\section*{Etching Si$_{1-x}$Ge$_x$ in HCl: which average of the two rates?}

\subsection*{The model}

\textbf{Student.} I have Si$_{1-x}$Ge$_x$ with $x=$ 0.5, etched in HCl at 600 $^{\circ}$C. Exposed silicon leaves as a chloride at rate $k_S$ per atom, exposed germanium at rate $k_G$. Half the atoms are of each kind, so I would take the etch rate to be $(k_S+k_G)/2$.

\textbf{Lecturer.} Half the atoms in the crystal are germanium. The rate depends on the atoms at the surface, and their composition has to be calculated. Let us fix the model first.

\begin{itemize}
\item Temperature and gas composition are constant. An exposed Si atom leaves with probability $k_S\,dt$ in a short time $dt$, an exposed Ge atom with probability $k_G\,dt$. Both constants are positive and independent of the alloy composition, the neighbours and the time already spent at the surface.
\item The number of surface sites is fixed. Each departure uncovers one new atom at the same site.
\item The alloy is random: the new atom is Ge with probability $x$, whatever atom has just left, with $0<x<1$.
\item Atoms below the surface do not move, and departed atoms do not return.
\end{itemize}

Let $\theta$ be the Ge fraction of the surface atoms. Let $r$ be the number of atoms of either kind that leave per site and per unit time. If one removed layer has thickness $d$, the surface recedes at speed $rd$.

\textbf{Student.} And what are we trying to prove?

\textbf{Lecturer.} That in the steady state
\begin{equation}
r_\infty=\frac{1}{\dfrac{1-x}{k_S}+\dfrac{x}{k_G}},
\qquad
\theta_\infty=\frac{x/k_G}{\dfrac{1-x}{k_S}+\dfrac{x}{k_G}} .
\label{eq:result}
\end{equation}
The rate is the harmonic mean of $k_S$ and $k_G$, weighted with the bulk composition.

\subsection*{First derivation: a balance over the surface}

\textbf{Student.} Germanium that leaves is replaced by whatever lies underneath. How do you count that?

\textbf{Lecturer.} Take a surface with so many sites that fractions equal probabilities. Per site and unit time, $k_S(1-\theta)$ silicon atoms and $k_G\theta$ germanium atoms leave, so
\begin{equation}
r=k_S(1-\theta)+k_G\theta .
\label{eq:rate}
\end{equation}
Every departure uncovers one atom, and a share $x$ of the uncovered atoms is Ge. Germanium therefore arrives at the surface at rate $xr$ and leaves it at rate $k_G\theta$:
\begin{equation}
\frac{d\theta}{dt}=x\left[k_S(1-\theta)+k_G\theta\right]-k_G\theta .
\label{eq:balance}
\end{equation}

\textbf{Student.} You have counted a Ge atom that leaves and is followed by another Ge atom as both a loss and a gain.

\textbf{Lecturer.} Yes, and the two cancel, as they should, because such an event leaves $\theta$ unchanged. Collect the terms in $\theta$:
\begin{equation}
\frac{d\theta}{dt}=xk_S-\lambda\theta,
\qquad
\lambda=(1-x)k_G+xk_S .
\label{eq:linear}
\end{equation}
The first term is the rate at which Si sites become Ge sites when $\theta=0$. The part $(1-x)k_G\theta$ of the second term counts Ge sites that become Si sites.

\textbf{Student.} If germanium is the faster one, why does the surface not lose all of it?

\textbf{Lecturer.} Because silicon departures keep uncovering germanium. At $\theta=0$ the right-hand side of \eqref{eq:linear} is $xk_S>0$, so the fraction rises from zero. For a freshly cut surface, $\theta(0)=x$, the solution is
\begin{equation}
\theta(t)=\theta_\infty+(x-\theta_\infty)e^{-\lambda t},
\qquad
\theta_\infty=\frac{xk_S}{\lambda}.
\label{eq:transient}
\end{equation}
Since $\lambda>0$, the surface approaches $\theta_\infty$. Divide numerator and denominator by $k_Sk_G$. Because
\begin{equation}
\frac{\lambda}{k_Sk_G}=\frac{1-x}{k_S}+\frac{x}{k_G},
\end{equation}
this is the surface fraction in \eqref{eq:result}. For the rate, set $d\theta/dt=0$ in \eqref{eq:balance}. Then $xr_\infty=k_G\theta_\infty$, and
\begin{equation}
r_\infty=\frac{k_G\theta_\infty}{x}=\frac{k_Sk_G}{\lambda}
=\frac{1}{\dfrac{1-x}{k_S}+\dfrac{x}{k_G}} .
\end{equation}
That completes the first derivation.

\textbf{Student.} But \eqref{eq:rate} is an arithmetic mean. Now you call the same quantity a harmonic mean.

\textbf{Lecturer.} It is both, with different weights. It is the arithmetic mean weighted with the surface fractions and the harmonic mean weighted with the bulk fractions. Your estimate combined the arithmetic mean with the bulk fractions. That gives the rate at the first instant, when $\theta=x$:
\begin{equation}
r_0=(1-x)k_S+xk_G .
\end{equation}

\textbf{Student.} Which element builds up?

\textbf{Lecturer.} Subtract the two Ge fractions:
\begin{equation}
x-\theta_\infty=\frac{x(\lambda-k_S)}{\lambda}
=\frac{x(1-x)(k_G-k_S)}{\lambda}.
\label{eq:enrich}
\end{equation}
For $k_G>k_S$ the surface holds less Ge than the bulk, so silicon accumulates. For $k_G<k_S$ the sign reverses and germanium accumulates. In both cases it is the slower element. The rate falls as this happens, since by \eqref{eq:rate}
\begin{equation}
r_0-r_\infty=(k_G-k_S)(x-\theta_\infty)
=\frac{x(1-x)(k_G-k_S)^2}{\lambda}\ge 0 .
\label{eq:drop}
\end{equation}

\textbf{Student.} If the surface is poor in germanium, the gas that leaves must be poor in germanium too.

\textbf{Lecturer.} The relation $k_G\theta_\infty=xr_\infty$ says otherwise. The Ge share of the departing atoms is $k_G\theta_\infty/r_\infty=x$. Fewer Ge atoms are exposed, but each leaves faster, and the two factors compensate.

\subsection*{Numbers for the model}

\textbf{Student.} I want to see the size of the effect.

\textbf{Lecturer.} Then we need assumed parameters. At 600 $^{\circ}$C take an assumed $k_S=$ 0.15 s$^{-1}$, an assumed $k_G=$ 2 s$^{-1}$ and an assumed layer thickness $d=$ 0.14 nm. What follows belongs to this model.

\begin{center}
\begin{tabular}{ll}
initial rate $r_0$ & 1.07 s$^{-1}$\\
steady rate $r_\infty$ & 0.279 s$^{-1}$\\
steady surface Ge fraction $\theta_\infty$ & 0.0698\\
steady speed $r_\infty d$ & 0.0391 nm s$^{-1}$\\
relaxation time $1/\lambda$ & 0.930 s
\end{tabular}
\end{center}

\textbf{Student.} So my estimate is too high by a factor of 3.85. How much material goes before the steady state is reached?

\textbf{Lecturer.} The approach is exponential, so ask instead how many more layers are removed than if the steady rate had applied from the start. The excess rate is $(r_0-r_\infty)e^{-\lambda t}$. Its integral is
\begin{equation}
\int_0^\infty (r-r_\infty)\,dt=\frac{r_0-r_\infty}{\lambda}
=x(1-x)\left(\frac{k_G-k_S}{\lambda}\right)^2 .
\label{eq:excess}
\end{equation}
Here it amounts to 0.740 layers. At $x=1/2$ the expression becomes $[(k_G-k_S)/(k_G+k_S)]^2$, which is below 1 for any positive pair of constants. For this composition, the whole transient adds less than one layer.

The steady rate stays low over most of the composition range and climbs steeply only towards pure germanium, while the initial rate follows a straight line. Both are plotted against the bulk Ge fraction $x$, with $k_S=$ 0.15 s$^{-1}$ and $k_G=$ 2 s$^{-1}$ held fixed. The two curves meet only at the pure elements, where there is no second element to wait for.

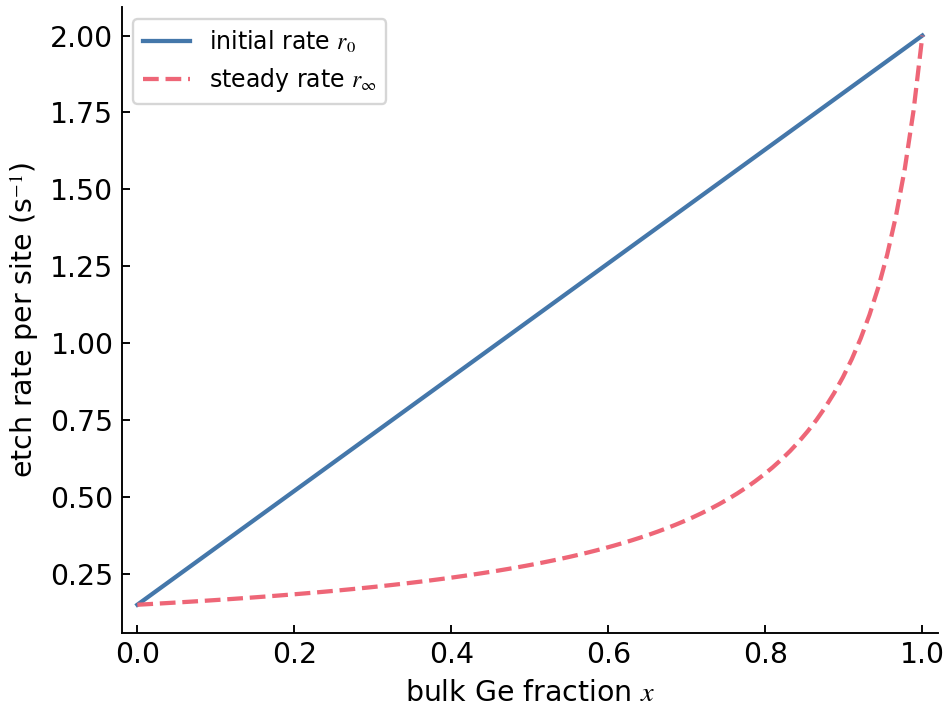

\subsection*{Second derivation: the history of one site}

\textbf{Student.} I am still uneasy about a surface average that feeds back on itself. Can you get the result without $\theta$ in a differential equation?

\textbf{Lecturer.} Yes. Watch one site and forget the rest of the surface. Number the atoms that appear there $1,2,3,\dots$ and let $\tau_i$ be the time for which atom $i$ is exposed. An atom with constant departure probability $k\,dt$ is still there after time $t$ with probability $e^{-kt}$. Its exposure time has density $ke^{-kt}$ and mean
\begin{equation}
\int_0^\infty t\,k e^{-kt}\,dt=\frac1k .
\label{eq:mean}
\end{equation}
The time needed to remove the first $N$ atoms is the sum of their exposure times,
\begin{equation}
T_N=\sum_{i=1}^{N}\tau_i .
\end{equation}
Split the sum by element. Let $N_S$ of the $N$ atoms be Si and $N_G$ be Ge, and let $\bar\tau_S$ and $\bar\tau_G$ be the averages of their exposure times. Then
\begin{equation}
\frac{T_N}{N}=\frac{N_S}{N}\,\bar\tau_S+\frac{N_G}{N}\,\bar\tau_G .
\end{equation}
By the law of large numbers, $N_S/N\to1-x$, $N_G/N\to x$, $\bar\tau_S\to1/k_S$ and $\bar\tau_G\to1/k_G$ with probability one. Hence
\begin{equation}
\frac{T_N}{N}\to m,
\qquad
m=\frac{1-x}{k_S}+\frac{x}{k_G}.
\label{eq:m}
\end{equation}

\textbf{Student.} That is time per atom at selected moments, namely just after a departure. I asked for atoms per time at any moment.

\textbf{Lecturer.} Let $N(t)$ be the number of departures up to time $t$. Then $T_{N(t)}\le t<T_{N(t)+1}$, so
\begin{equation}
\frac{N(t)}{T_{N(t)+1}}<\frac{N(t)}{t}\le\frac{N(t)}{T_{N(t)}} .
\end{equation}
As $t$ grows, $N(t)$ grows without bound, and both outer ratios tend to $1/m$. The long-time departure rate of the site is therefore $1/m$.

\textbf{Student.} And the surface fraction?

\textbf{Lecturer.} Ask for what share of the time the site shows germanium. During the first $N$ departures that time is $N_G\bar\tau_G$, so the share is
\begin{equation}
\frac{N_G\bar\tau_G}{T_N}
=\frac{(N_G/N)\,\bar\tau_G}{T_N/N}\to\frac{x/k_G}{m}.
\end{equation}
The unfinished exposure at a general time $t$ does not alter the limit. The Ge time up to $t$ lies between its values at $T_{N(t)}$ and $T_{N(t)+1}$, and these, divided by $t$, have the same limit.

\textbf{Student.} One site over a long time is not a whole surface at one time.

\textbf{Lecturer.} Average over all sites. Each has the same long-time rate $1/m$ and the same Ge time share, so the surface averages over a long time have these values as well. In a steady state, the surface rate and surface fraction do not change with time, so each equals its own long-time average. Therefore $r_\infty=1/m$ and $\theta_\infty=(x/k_G)/m$, which is \eqref{eq:result} again.

\textbf{Student.} Show me with a small number of atoms why it is times that add.

\textbf{Lecturer.} Take ten atoms at one site, five of each kind, and give each its mean exposure time in the model. A Si atom takes 6.67 s and a Ge atom 0.500 s. All ten take 35.8 s, of which the five Ge atoms account for 2.50 s. The atoms are removed one after the other, so a fast atom cannot make up for the wait behind a slow one.

\textbf{Student.} So making germanium infinitely fast would not make the etch infinitely fast.

\textbf{Lecturer.} Right. As $k_G\to\infty$, \eqref{eq:result} gives $r_\infty\to k_S/(1-x)$. Germanium then costs no time, and the site waits for the share $1-x$ of its atoms that are silicon. At $x=1/2$ the alloy can reach at most twice the rate $k_S$ of pure silicon in this model. With the assumed constants the ratio $r_\infty/k_S$ is 1.86.

\subsection*{What each route assumes}

\textbf{Student.} Both routes used the same list of premises. Are they really different?

\textbf{Lecturer.} They use different parts of the list. The balance needs two statements at every instant: the departure rates are $k_S(1-\theta)$ and $k_G\theta$, and the uncovered atoms have Ge share $x$. It also needs a surface large enough for fractions to replace probabilities. In return, it gives the transient \eqref{eq:transient}.

The site history needs two long-run statements for each site: the atoms met there have Ge share $x$, and the average exposure times tend to the finite values $1/k_S$ and $1/k_G$. To carry the result over to the surface, it also takes for granted that a steady state exists. It gives no transient.

\textbf{Student.} Give me a case that separates them. Suppose an atom needs two chlorination steps before it can leave.

\textbf{Lecturer.} Let each step occur at rate $2k$, one after the other, with $k=k_S$ for Si and $k=k_G$ for Ge. The exposure time then has density $4k^2te^{-2kt}$, and its mean is
\begin{equation}
\int_0^\infty t\,4k^2te^{-2kt}\,dt=\frac1k .
\label{eq:twostep}
\end{equation}
The site history goes through unchanged and gives the same steady rate. The balance \eqref{eq:balance} no longer holds at every instant, because an atom that has just been uncovered cannot leave until its first step is done.

\textbf{Student.} And if the alloy is ordered, with Si and Ge alternating at every site?

\textbf{Lecturer.} Then $x=1/2$, and the site history again gives \eqref{eq:result}, since it uses the Ge share and not the sequence. The balance has to be rewritten. Each Si departure uncovers Ge and each Ge departure uncovers Si, so
\begin{equation}
\frac{d\theta}{dt}=k_S(1-\theta)-k_G\theta .
\end{equation}
Its steady value $k_S/(k_S+k_G)$ agrees with \eqref{eq:result} at $x=1/2$. Its relaxation rate is $k_S+k_G$, twice the $\lambda$ of the random alloy. The steady state is the same and the transient is different.

\textbf{Student.} Then is there any arrangement for which my arithmetic mean survives?

\textbf{Lecturer.} Yes: let a share $x$ of the sites have Ge all the way down and the others Si all the way down. Each site keeps its own rate, $\theta$ stays at $x$, and the surface average is $(1-x)k_S+xk_G$ at all times. This breaks a premise of each route. The uncovered atoms have Ge share $xk_G/r_0$, which differs from $x$ when $k_G\neq k_S$, and no single site meets the two elements in the ratio of the bulk. The harmonic mean rests on every site having to work through both elements.

\subsection*{Which constant controls the rate}

\textbf{Student.} If I could change one of the two constants, which one matters more?

\textbf{Lecturer.} Differentiate $\ln r_\infty=-\ln m$ with $m$ from \eqref{eq:m}:
\begin{equation}
\frac{\partial\ln r_\infty}{\partial\ln k_S}=\frac{(1-x)/k_S}{m}=1-\theta_\infty,
\qquad
\frac{\partial\ln r_\infty}{\partial\ln k_G}=\frac{x/k_G}{m}=\theta_\infty .
\label{eq:control}
\end{equation}
Each constant controls the rate in proportion to the surface share of its element. In the model, a small relative change of $k_S$ passes to the rate with weight 0.930, and one of $k_G$ with weight 0.0698.

\textbf{Student.} Does that settle the temperature dependence as well?

\textbf{Lecturer.} It does if both constants follow Arrhenius laws at fixed gas composition, with temperature-independent prefactors and activation energies $E_S$ and $E_G$. Define the apparent activation energy by $E=-d\ln r_\infty/d\beta$, where $\beta=1/(k_BT)$. Since $d\ln k_S/d\beta=-E_S$ and $d\ln k_G/d\beta=-E_G$, the chain rule and \eqref{eq:control} give
\begin{equation}
E=(1-\theta_\infty)E_S+\theta_\infty E_G .
\end{equation}
With assumed energies $E_S=$ 2.4 eV and $E_G=$ 2.1 eV, the model has $E=$ 2.38 eV at 600 $^{\circ}$C. The relative slope of the rate, $d\ln r_\infty/dT=E/(k_BT^2)$, is then 3.62 percent per kelvin. The slower element covers most of this surface, and its activation energy carries most of the weight.